Constant total gas flow in the tilted-furnace profile

Low-pressure O2, mixed with an inert diluent, flows along a vertical boat of 300 mm silicon wafers. The inlet end is at 950 °C. The oxidant is used up along the boat, and a temperature that rises downstream can keep the growth rate equal on all wafers. The textbook profile assumes that the total molar flow stays constant. This assumption can be dropped with little extra algebra.

Premises

The growth rate is r = A p^m exp(−E/kT), with p the O2 partial pressure, T the absolute temperature, k the Boltzmann constant and A the same for all wafers. The wafers are identical and evenly spaced. The gas is well mixed across the tube and moves by flow, without axial diffusion. The total pressure P is constant. The reaction Si + O2 → SiO2 releases no gas.

Where the assumption enters

Uniform growth removes the same molar amount q of O2 per unit length and time everywhere. With inlet O2 flow F0, the O2 flow at distance z from the inlet is

F = F0(1 − s), s = z/Lc, Lc = F0/q.

Lc is the length that would consume all the oxidant. So far it is the flow of O2 that falls linearly, not its pressure. The pressure follows from the mole fraction, p = P F/Ftot. Setting Ftot constant gives p = p0(1 − s), where p0 is the inlet value. Equal rates then require

1/T_lin = 1/T0 + (mk/E) ln(1 − s),

where T0 is the inlet temperature.

Dropping it

Let x0 = p0/P be the inlet mole fraction of O2. The inlet total flow is F0/x0, and it loses what the wafers consume:

Ftot = F0/x0 − F0 s = (F0/x0)(1 − x0 s).

Hence

p = p0(1 − s)/(1 − x0 s),
1/T = 1/T0 + (mk/E)[ln(1 − s) − ln(1 − x0 s)].

To first order in x0, −ln(1 − x0 s) = x0 s. Since δ(1/T) = −δT/T², the first correction to the temperature is

δT = −(mk T_lin²/E) x0 s.

The correction lowers the required temperature, because the shrinking total flow partly restores the O2 mole fraction. Near the inlet, the slope of 1/T is (1 − x0) times that of the textbook profile. For undiluted O2, x0 = 1, the full formula gives p = p0 and T = T0: consumption reduces the flow but not the pressure, and no tilt is needed.

Size in the furnace

Take a model process with assumed values m = 1, E = 2 eV, x0 = 0.2 and s = 0.3 at the last wafer. There:

Textbook rise above T0: 23.4 K
First correction δT: -4.02 K
Correction from the full formula: -4.13 K
Required rise, full formula: 19.3 K

The first correction removes 17 % of the textbook rise.

Compared with the textbook profile, the full formula requires a smaller temperature rise all along the boat, plotted here against s for x0 = 0.2, 0.5 and 1, with m = 1, E = 2 eV and the inlet at 950 °C held fixed. The richer the inlet gas is in O2, the flatter the profile, until no rise remains at x0 = 1. For x0 = 0.2, the gap to the textbook curve widens downstream and is largest at the last wafer.

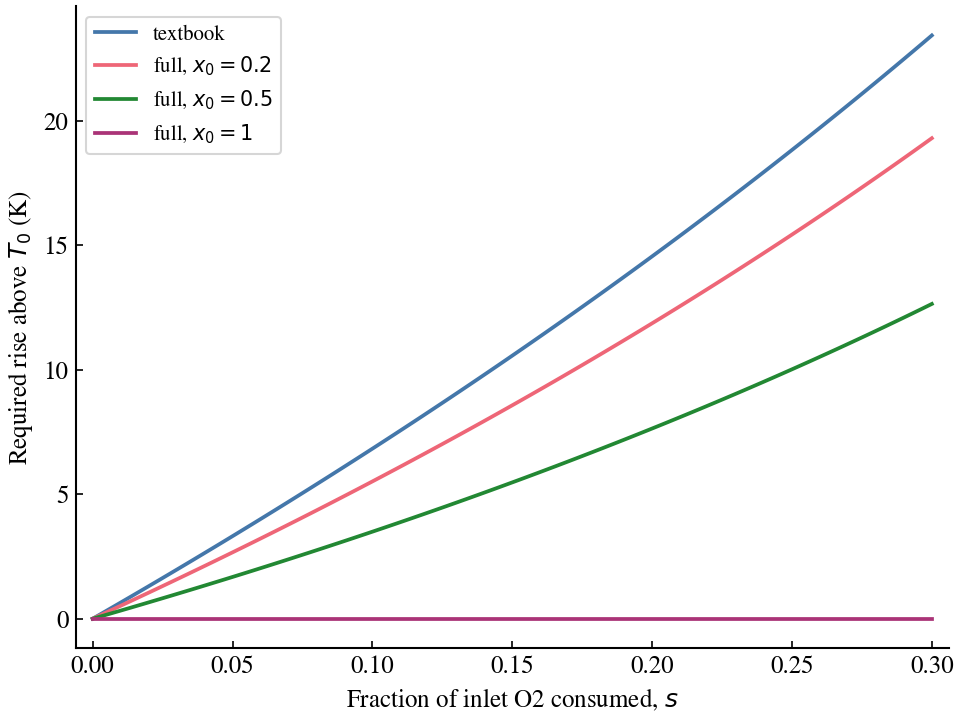

To translate this into growth, let all upstream wafers follow the full profile and set the last one to T_lin. Its pressure is fixed by the upstream consumption, so its rate exceeds the common rate by the factor (1 − x0 s)^(−m), an excess of 6.4 %.